# Repeater capacitance bought with a small delay penalty

**The result.** A uniform wire is driven by $n$ equal repeaters of size $s$. Let $p$ be the ratio of a repeater's output capacitance to its input capacitance, and let $k_1=$ 0.69 and $k_2=$ 0.38 be the delay weights of lumped and distributed resistance–capacitance products. Define

$$g=\sqrt{\frac{k_2(1+p)}{k_1}} .$$

If the delay may exceed its minimum by the fraction $e$, then for $e\to0^+$ at fixed $g$ the largest possible fractional cuts in total repeater capacitance, and the cuts in size and number that achieve them, are

$$\text{capacitance: }(1+g)\sqrt{\frac{2e}{g}},\qquad \text{size: }\sqrt{2ge},\qquad \text{number: }\sqrt{\frac{2e}{g}} .$$

The comments below supply the conventions, two derivations and a worked line.

## Comments on the premises

**1. What is counted.** The wire has length $L$, resistance $r$ and capacitance $c$ per unit length. The first repeater stands at the start of the wire, and each of the $n$ repeaters drives a segment of length $L/n$. The last segment ends in a load equal to one repeater input. A repeater of size $s$ has drive resistance $R_0/s$, input capacitance $sC_0$ and output capacitance $psC_0$. Either signal polarity is accepted at the far end, so $n$ may be odd or even. Both $n$ and $s$ are treated as continuous until comment 15.

**2. Where the two weights come from.** Delay means the time from a step at the input to half of the final voltage. A lumped resistance $R$ charging a capacitance $C$ gives $1-\exp(-t/RC)=1/2$, hence $t=RC\ln2$, and $\ln 2$ rounds to $k_1$.

For a distributed wire of total resistance $R$ and total capacitance $C$, let $z$ run from 0 to 1 along the wire. The voltage, in units of the step, obeys $RC\,\partial v/\partial t=\partial^2v/\partial z^2$, with $v=1$ at $z=0$, $\partial v/\partial z=0$ at $z=1$, and $v=0$ initially. The sine series that satisfies both end conditions gives at the far end

$$v(1,t)=1-\frac4\pi\sum_{j=0}^{\infty}\frac{(-1)^j}{2j+1}\exp\!\left[-\frac{(2j+1)^2\pi^2t}{4RC}\right].$$

Setting this to $1/2$ gives $t=$ 0.379 $RC$, which rounds to $k_2$.

**3. The delay law.** The premise is that the contributions of one segment add with these weights:

$$t_{\rm seg}=k_1\frac{R_0}{s}\left[(1+p)sC_0+\frac{cL}{n}\right]+k_1\frac{rL}{n}\,sC_0+k_2\,rc\left(\frac Ln\right)^2 .$$

The drive resistance charges everything in the segment. The wire resistance charges the next input through the lumped weight and its own capacitance through the distributed weight. Multiplication by $n$ gives the total delay

$$T=k_1R_0C_0(1+p)\,n+\frac{k_2rcL^2}{n}+\frac{k_1R_0cL}{s}+k_1rC_0L\,s. \tag{1}$$

Two terms depend on $n$ alone and two on $s$ alone.

**4. Why capacitance stands for energy.** The total repeater capacitance is

$$C_{\rm rep}=(1+p)C_0\,ns .$$

Take all capacitances as constant and connected to fixed potentials, let every node swing by the full supply voltage $V$, and omit leakage and short-circuit current. In one full cycle of the signal, each node is charged once, and the supply delivers $CV^2$ for a node of capacitance $C$. The repeater energy per cycle is therefore $C_{\rm rep}V^2$. At fixed $V$, its fractional cut equals that of $C_{\rm rep}$.

## First derivation: a distance from the fastest design

**5. The fastest design.** For positive $A$, $B$ and $u$, the sum $Au+B/u$ has its minimum $2\sqrt{AB}$ at $u=\sqrt{B/A}$. Applied to each pair in (1), this gives

$$n_*=L\sqrt{\frac{k_2rc}{k_1R_0C_0(1+p)}},\qquad s_*=\sqrt{\frac{R_0c}{rC_0}} .$$

The pair in $s$ contributes $2k_1L\sqrt{R_0C_0rc}$. The pair in $n$ contributes $2L\sqrt{k_1k_2(1+p)R_0C_0rc}$, which is $g$ times as much. Therefore

$$T_*=2k_1L\sqrt{R_0C_0rc}\,(1+g).$$

Thus $g$ is the ratio of the delay governed by repeater number to the delay governed by repeater size, taken at the minimum.

**6. Logarithmic coordinates.** Write $s=s_*\exp(-a)$ and $n=n_*\exp(-b)$. At the minimum, the two terms of each pair are equal. Away from it, one is multiplied by an exponential and the other by its reciprocal, so that

$$\frac{T}{T_*}=\frac{\cosh a+g\cosh b}{1+g}. \tag{2}$$

The capacitance is multiplied by $\exp[-(a+b)]$. The task is to maximise $a+b$ subject to

$$(\cosh a-1)+g(\cosh b-1)\le(1+g)e. \tag{3}$$

There is no linear term in $a$ or $b$ on the left of (3), whereas the logarithm of the capacitance is linear in both. This difference in order produces the square root.

**7. An upper bound.** Every term of the series of $\cosh a-1$ is nonnegative, so $\cosh a-1\ge a^2/2$. Condition (3) then implies

$$a^2+gb^2\le2(1+g)e .$$

Direct expansion proves the identity

$$\left(1+\frac1g\right)(a^2+gb^2)=(a+b)^2+\frac{(a-gb)^2}{g}. \tag{4}$$

Dropping the last square gives

$$a+b\le S,\qquad S=(1+g)\sqrt{\frac{2e}{g}} . \tag{5}$$

**8. The bound is reached to leading order.** The last square in (4) vanishes for $a=gb$. Put $a=\theta$ and $b=\theta/g$, and use the full delay allowance in (3):

$$\frac{1+g}{2g}\theta^2+O(\theta^4)=(1+g)e,\qquad \theta=\sqrt{2ge}+O(e^{3/2}).$$

This allowed design has $a+b=\theta(1+g)/g=S+O(e^{3/2})$. Let $q$ be the largest allowed value of $a+b$. It lies between this value and $S$, hence $q=S+O(e^{3/2})$.

**9. The split between size and number.** For the best design, (4) and the bound on $a^2+gb^2$ give

$$(a-gb)^2\le g(S^2-q^2)=O(e^2).$$

Hence $a-gb=O(e)$. Together with $a+b=S+O(e^{3/2})$, this yields

$$b=\frac{S}{1+g}+O(e)=\sqrt{\frac{2e}{g}}+O(e),\qquad a=\sqrt{2ge}+O(e).$$

**10. From logarithms to fractions.** The fractional cuts are $1-\exp(-a)$ in size, $1-\exp(-b)$ in number and $1-\exp(-q)$ in capacitance. Each differs from its exponent by $O(e)$, since the exponents are of order $\sqrt e$. The three stated laws follow. Inequality (5) also gives, for every $e>0$,

$$\text{capacitance cut}\le1-\exp(-S)<S .$$

The leading law therefore lies above the attainable cut at every positive slack.

## Second derivation: fix the capacitance first

**11. One minimisation at fixed capacitance.** This route starts again from (1) and finds the fastest design anew. Let

$$\kappa=\frac{C_{\rm rep}}{cL}=\frac{(1+p)C_0ns}{cL}$$

be the ratio of repeater to wire capacitance. Hold $\kappa$ fixed, so that the product $K=ns$ is fixed, and substitute $s=K/n$ in (1):

$$T=n\,k_1R_0\left[(1+p)C_0+\frac{cL}{K}\right]+\frac{rL}{n}\left[k_1C_0K+k_2cL\right].$$

With $K=\kappa cL/[(1+p)C_0]$, the brackets become

$$(1+p)C_0\,\frac{1+\kappa}{\kappa}\qquad\text{and}\qquad \frac{k_1cL}{1+p}\,(\kappa+g^2).$$

The arithmetic mean of two positive terms is at least their geometric mean. The smallest delay at this capacitance is thus

$$T_{\min}(\kappa)=2k_1L\sqrt{R_0C_0rc}\,\sqrt{(1+\kappa)\left(1+\frac{g^2}{\kappa}\right)} . \tag{6}$$

Equality holds when the two terms are equal, which fixes the number:

$$n^2=\frac{rcL^2}{R_0C_0(1+p)^2}\,\frac{\kappa(\kappa+g^2)}{1+\kappa}. \tag{7}$$

**12. The trade-off in closed form.** The product under the last root of (6) is $1+g^2+\kappa+g^2/\kappa$. It is smallest at $\kappa=g$, where it equals $(1+g)^2$. The fastest design therefore has repeater capacitance $g$ times the wire capacitance.

Write $\kappa=gP$, so that $P$ is the retained fraction of repeater capacitance. A delay of $(1+e)$ times the minimum requires

$$1+g^2+g\left(P+\frac1P\right)=(1+g)^2(1+e)^2 .$$

Subtracting $(1+g)^2$ from both sides and dividing by $g$ gives

$$P+\frac1P-2=H,\qquad H=\frac{(1+g)^2e(2+e)}{g}. \tag{8}$$

The two roots are reciprocals. Capacitances between them meet the delay limit, so the least capacitance belongs to the smaller root,

$$P=1+\frac H2-\sqrt{H+\frac{H^2}{4}} . \tag{9}$$

Since $\sqrt H=S\sqrt{1+e/2}=S+O(e^{3/2})$, expansion of (9) gives

$$1-P=S-\frac{S^2}{2}+O(e^{3/2}).$$

The first term is the stated capacitance law. The second is of order $e$ and reduces the cut.

**13. The split from the closed form.** Divide (7) by its value at $\kappa=g$:

$$\left(\frac n{n_*}\right)^2=\frac{P(P+g)}{1+gP},\qquad \frac s{s_*}=P\,\frac{n_*}{n}. \tag{10}$$

Put $P=1-\delta$. The logarithm of the first expression is

$$-\delta-\frac{\delta}{1+g}+\frac{g\delta}{1+g}+O(\delta^2)=-\frac{2\delta}{1+g}+O(\delta^2).$$

The number is thus cut by $\delta/(1+g)$ and the size by $g\delta/(1+g)$ to first order. Inserting $\delta=S+O(e)$ returns $\sqrt{2e/g}$ and $\sqrt{2ge}$.

## Comments on using the law

**14. A 5 mm bus line with 2 percent slack.** Consider a model metal line of length 5 mm and a delay slack of 2 percent. The following parameters are assumed: $r=$ 1000 Ω/mm, $c=$ 0.2 pF/mm, $R_0=$ 10000 Ω, $C_0=$ 0.1 fF, $p=$ 1 and $V=$ 0.8 V. All results for this line belong to the model. They begin with $g=$ 1.049.

| Quantity | Fastest design | Least capacitance with slack |
|---|---:|---:|
| Delay (ps) | 200.0 | 204.0 |
| Number $n$ | 37.1 | 30.5 |
| Size $s$ | 141 | 115 |
| Repeater capacitance (pF) | 1.05 | 0.704 |
| Repeater energy per cycle (pJ) | 0.672 | 0.450 |

The leading law predicts cuts of 20.5 percent in size, 19.5 percent in number and 40.0 percent in capacitance. Equations (9) and (10) give 18.5, 17.7 and 32.9 percent. The bound $1-\exp(-S)$ gives 33.0 percent for capacitance.

Both curves rise steeply from zero slack, and the leading law runs further and further above the closed form (9) as the slack grows. They show the fractional cut in repeater capacitance against the delay slack $e$, with $g=$ 1.049 held fixed.

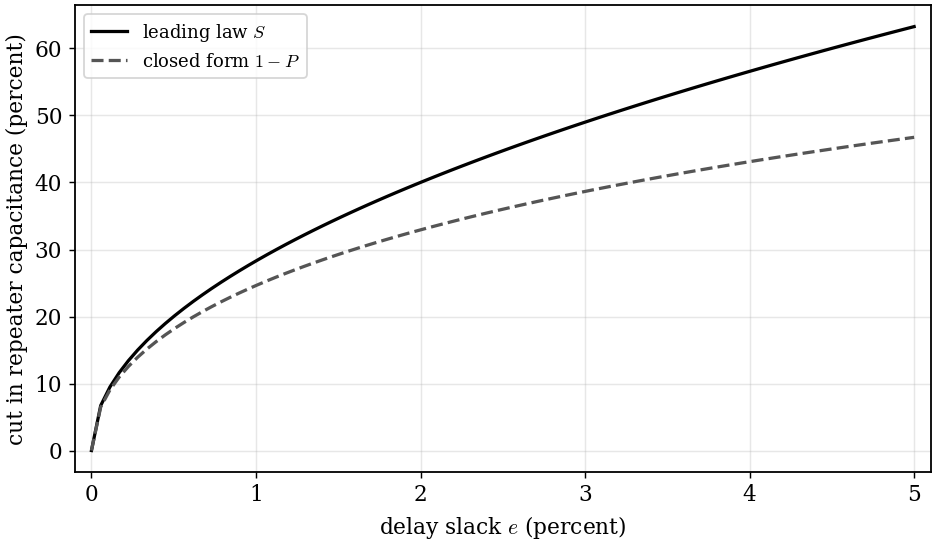

The same $g$ with other slacks shows the approach to the leading law:

| Slack (percent) | Leading capacitance cut (percent) | Cut from (9) (percent) |
|---:|---:|---:|
| 0.1 | 8.95 | 8.56 |
| 2 | 40.0 | 32.9 |
| 5 | 63.3 | 46.7 |

**15. Restoring a whole number of repeaters.** For a chosen $n$, let $y=n/n_*$ and $x=s/s_*$. Equation (2) with the full slack becomes

$$\frac12\left(x+\frac1x\right)=m,\qquad m=(1+g)(1+e)-\frac g2\left(y+\frac1y\right).$$

For $m\ge1$, the smaller repeater that meets the delay limit has $x=m-\sqrt{m^2-1}$, and the retained capacitance is $xy$.

The allowed region (3) is convex, because $\cosh$ is convex. The largest $a$ at given $b$ is consequently a concave function of $b$, and so is its sum with $b$. When both whole numbers beside the continuous optimum admit $m\ge1$, the best whole number is one of these two.

For the model line they are 30 and 31. Their sizes are 117.5 and 113.7, and their capacitance cuts are 32.82 and 32.86 percent, measured from the continuous fastest design.

**16. Changing one quantity alone.** If $n$ stays at $n_*$, then $b=0$ and (3) allows $a_1=\operatorname{arcosh}[1+(1+g)e]$. If $s$ stays at $s_*$, it allows $b_1=\operatorname{arcosh}[1+(1+g)e/g]$. To leading order,

$$a_1^2+b_1^2=2(1+g)e+\frac{2(1+g)e}{g}=S^2 .$$

The leading cuts from separate changes therefore combine like perpendicular lengths, not by addition: the two changes share one delay allowance. For the model line, size alone saves 24.8 percent of the repeater capacitance, number alone 24.3 percent, and the joint change 32.9 percent.

**17. Repeater energy and total energy.** Here total means repeaters plus wire, without the end load. The wire capacitance $cL$ does not change. By comment 12, repeaters hold the fraction $g/(1+g)$ of the total capacitance in the fastest design. The fractional cut in total switching energy is therefore

$$\frac{g}{1+g}(1-P)=\sqrt{2ge}+O(e).$$

To leading order, this equals the fractional cut in repeater size. For the model line, (9) gives a total-energy cut of 16.9 percent. Since $cL$ is constant, the design with least repeater energy also has least total switching energy at the given delay limit.

**18. What the first part of the slack buys.** At leading order the cut is proportional to $\sqrt e$. A quarter of a small slack therefore yields half of the cut that the whole slack yields. The derivative $dS/de=S/(2e)$ grows without bound as $e\to0^+$: at the fastest design, the first increment of delay has the largest return in capacitance.

## What each route assumes

**Shared premises.** Both routes use delay law (1), equal repeaters, equal segments and a uniform wire. The values of $R_0$, $C_0$, $p$, $r$ and $c$ do not change with $n$ or $s$. Both variables are continuous and positive. The step from capacitance to energy adds the premises of comment 4.

**First route.** It locates the fastest design and measures departures from it in logarithmic coordinates. Its upper bound holds for every $e>0$. Its proof that the bound is reached, and its split between size and number, use $e\to0^+$ at fixed $g$.

**Second route.** It uses the way the four terms of (1) combine when $ns$ is fixed: one part is proportional to $n$ and the other to $1/n$. No small quantity enters before the expansion of (9) and (10). Those two closed forms hold for every $e>0$ under the shared premises, and the limit $e\to0^+$ enters when they are reduced to the square-root laws.